# The saturated well as a logarithmic ammeter

Dear colleague,

A pinned photodiode that is left under steady light until its charge stops growing reports two properties of its own junction: the capacitance $C$ and the saturation current $I_s$. Below I set this as a problem and solve it, with the errors carried through.

## The readings

The numbers are made up for this exercise, in the form your bench would give them. The pixel is at 300 K with a standard error of 1 K. Each reading is the mean number of stored electrons, rounded to a whole electron.

| Condition | Photocurrent (fA) | Stored electrons |
|---|---|---|
| Zero bias, dark | 0 | 6197 |
| Light 1 | 0.01 | 7207 |
| Light 2 | 0.1 | 7568 |
| Light 3 | 1 | 7949 |
| Light 4 | 10 | 8315 |
| Light 5 | 100 | 8694 |

For the zero-bias reading, the floating diffusion is held at substrate potential with the transfer gate open until the well is in equilibrium with it. The gate is then closed, and I take the stored charge to be unchanged by the closing.

Each reading has an independent standard error $\sigma$ = 5 electrons, rounding included. Two scale errors are common to the whole set: 1% in the conversion from signal to electrons, and 3% in the photocurrent.

**Problem.** Find $C$ and $I_s$, with their standard errors.

## The model

I count the junction voltage $V$ positive in forward bias, and $q>0$ is the elementary charge. The premises are these:

- The photocurrent $I_{ph}$ does not depend on $V$.
- Electrons escape only through an ideal junction, whose current is $I_s(e^{qV/kT}-1)$.
- $C$ is constant from zero bias up to the largest forward bias reached.

In the steady state the two currents balance:

$$I_{ph}=I_s\left(e^{qV/kT}-1\right)\quad\Rightarrow\quad V=\frac{kT}{q}\ln\left(1+\frac{I_{ph}}{I_s}\right).$$

In the dark this gives $V=0$, so the zero-bias reading is the dark full well $N_{dark}$. Forward bias adds $CV/q$ electrons to it:

$$N=N_{dark}+S\ln\left(1+\frac{I_{ph}}{I_s}\right),\qquad S=\frac{CkT}{q^2}.$$

For $I_{ph}\gg I_s$ the 1 can be dropped, and $N$ becomes a straight line in $\ln I_{ph}$. I use this first and check it afterwards.

## Solving for the parameters

Take the middle photocurrent $I_*$ = 1 fA as reference and let $u=\log_{10}(I_{ph}/I_*)$. The five illuminated readings have $u=-2,-1,0,1,2$, so $\sum u=0$ and $\sum u^2=10$. The least-squares line $N=\bar N+bu$ then has

$$\bar N=\frac{1}{5}\sum_{k=1}^{5}N_k,\qquad b=\frac{2N_5+N_4-N_2-2N_1}{10}.$$

The readings give $\bar N$ = 7946.6 and $b$ = 372.1 electrons per decade. Since a decade is $\ln 10$ in the natural logarithm, $S=b/\ln 10$ = 161.6 electrons, and

$$C=\frac{q^2S}{kT}.$$

This is 1.002 fF.

The height of the line above the dark reading fixes the other parameter. With

$$L=\frac{\bar N-N_{dark}}{S},\qquad I_s=I_*e^{-L},$$

I find $L$ = 10.83 and $I_s$ = 1.99 × 10⁻²⁰ A. The forward bias at the reference photocurrent is $LkT/q$ = 280 mV.

**Was the 1 safe to drop?** Its contribution to a reading is $S\ln(1+I_s/I_{ph})$, which is largest at the weakest light. There it amounts to 0.32 electrons, below $\sigma$. Subtracting this term from all five illuminated readings and fitting again changes $\ln I_s$ by 0.0024, less than a tenth of the statistical error found below.

The number of stored electrons $N$ is plotted against the photocurrent $I_{ph}$, for the full model and for the straight line, with $S$ = 161.6 electrons, $I_s$ = 1.99 × 10⁻²⁰ A and $N_{dark}$ = 6197 held fixed. Over the range of the five illuminated readings the two curves cannot be told apart. They separate only near $I_s$, where the full model levels off towards the dark reading while the straight line crosses it and keeps falling.

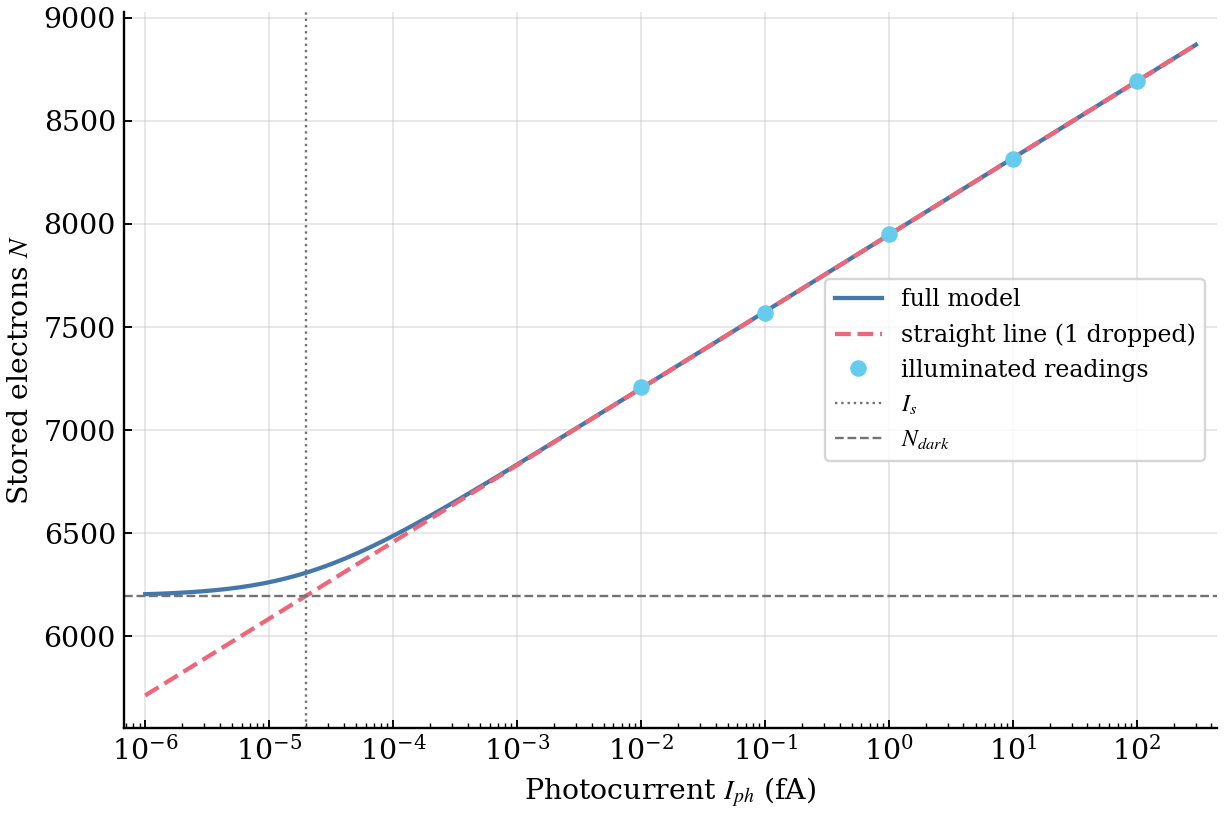

**Does a line fit?** The sum of squared residuals divided by $\sigma^2$ is 3.72. Five readings and two fitted numbers give it an expected value of 3 and, for Gaussian errors, a standard deviation of $\sqrt6$. The value lies within one standard deviation of expectation.

## How the errors carry through

Because $\sum u=0$, the errors of $\bar N$ and $b$ are uncorrelated, and

$$\mathrm{Var}(\bar N)=\frac{\sigma^2}{5},\qquad \mathrm{Var}(b)=\frac{\sigma^2}{10}.$$

The relative error of the slope is therefore $\sigma_S/S=\sigma/(\sqrt{10}\,b)$ = 0.42%.

For $I_s$, differentiate $\ln I_s=\ln I_*-L$ to first order:

$$\delta\ln I_s=\delta\ln I_*-\frac{\delta\bar N-\delta N_{dark}}{S}+L\,\frac{\delta S}{S}.$$

The last term shows the leverage: a relative error in the slope reaches $I_s$ multiplied by $L$. The independent reading errors combine to

$$\sigma_L^2=\frac{6}{5}\frac{\sigma^2}{S^2}+L^2\frac{\sigma_S^2}{S^2}.$$

The factor $6/5$ is the sum of $1/5$ from $\bar N$ and 1 from the single dark reading. The square root of the first term is 3.4%, that of the second 4.6%, so the slope contributes more. Together they give $\sigma_L$ = 5.7%.

The scale errors separate cleanly:

- **Electron scale.** A common factor multiplies both $\bar N-N_{dark}$ and $S$. It cancels in $L$ and passes in full to $C$.
- **Temperature.** It is absent from $L$, so the value of $I_s$ at the pixel's temperature does not need the thermometer. In $C$ it enters as $1/T$.
- **Photocurrent scale.** A common factor leaves $u$ and the slope unchanged. It passes in full to $I_s$ through $I_*$.

With $g$ the relative error of the electron scale and $p$ that of the photocurrent scale, all taken as independent,

$$\left(\frac{\sigma_C}{C}\right)^2=\frac{\sigma_S^2}{S^2}+g^2+\frac{\sigma_T^2}{T^2},\qquad
\left(\frac{\sigma_{I_s}}{I_s}\right)^2=\sigma_L^2+p^2.$$

## The answer

- $C$ = 1.002 ± 0.011 fF
- $I_s$ = 1.99 × 10⁻²⁰ A, with a relative standard error of 6.5%

The two errors are correlated, because both contain $\delta S/S$ with a positive sign: a slope read too steep makes both parameters too large.

## What rests on the premises

The fitted line tests the slope between the weakest and the strongest light. The stretch from zero bias to the weakest light is bridged by the premise of constant $C$. Suppose the mean capacitance between zero bias and the reference point were $C(1+\epsilon)$, with $C$ still the value from the slope. The forward bias there would be smaller by the factor $1/(1+\epsilon)$, and

$$\ln I_s=\ln I_*-\frac{L}{1+\epsilon}\approx\ln I_*-L+L\epsilon.$$

An assumed mismatch of $\epsilon$ = 1% would thus raise $\ln I_s$ by 0.11, which exceeds the statistical error $\sigma_L$.

The ideal exponent matters in a different place. If the junction followed $e^{qV/nkT}$ with a constant $n$, the same steps would give $S=nCkT/q^2$. The readings would then fix the product $nC$, while $L$ and $I_s$ would keep their values. An independent measurement of $C$ on the same pixel would therefore turn the slope into a measurement of $n$.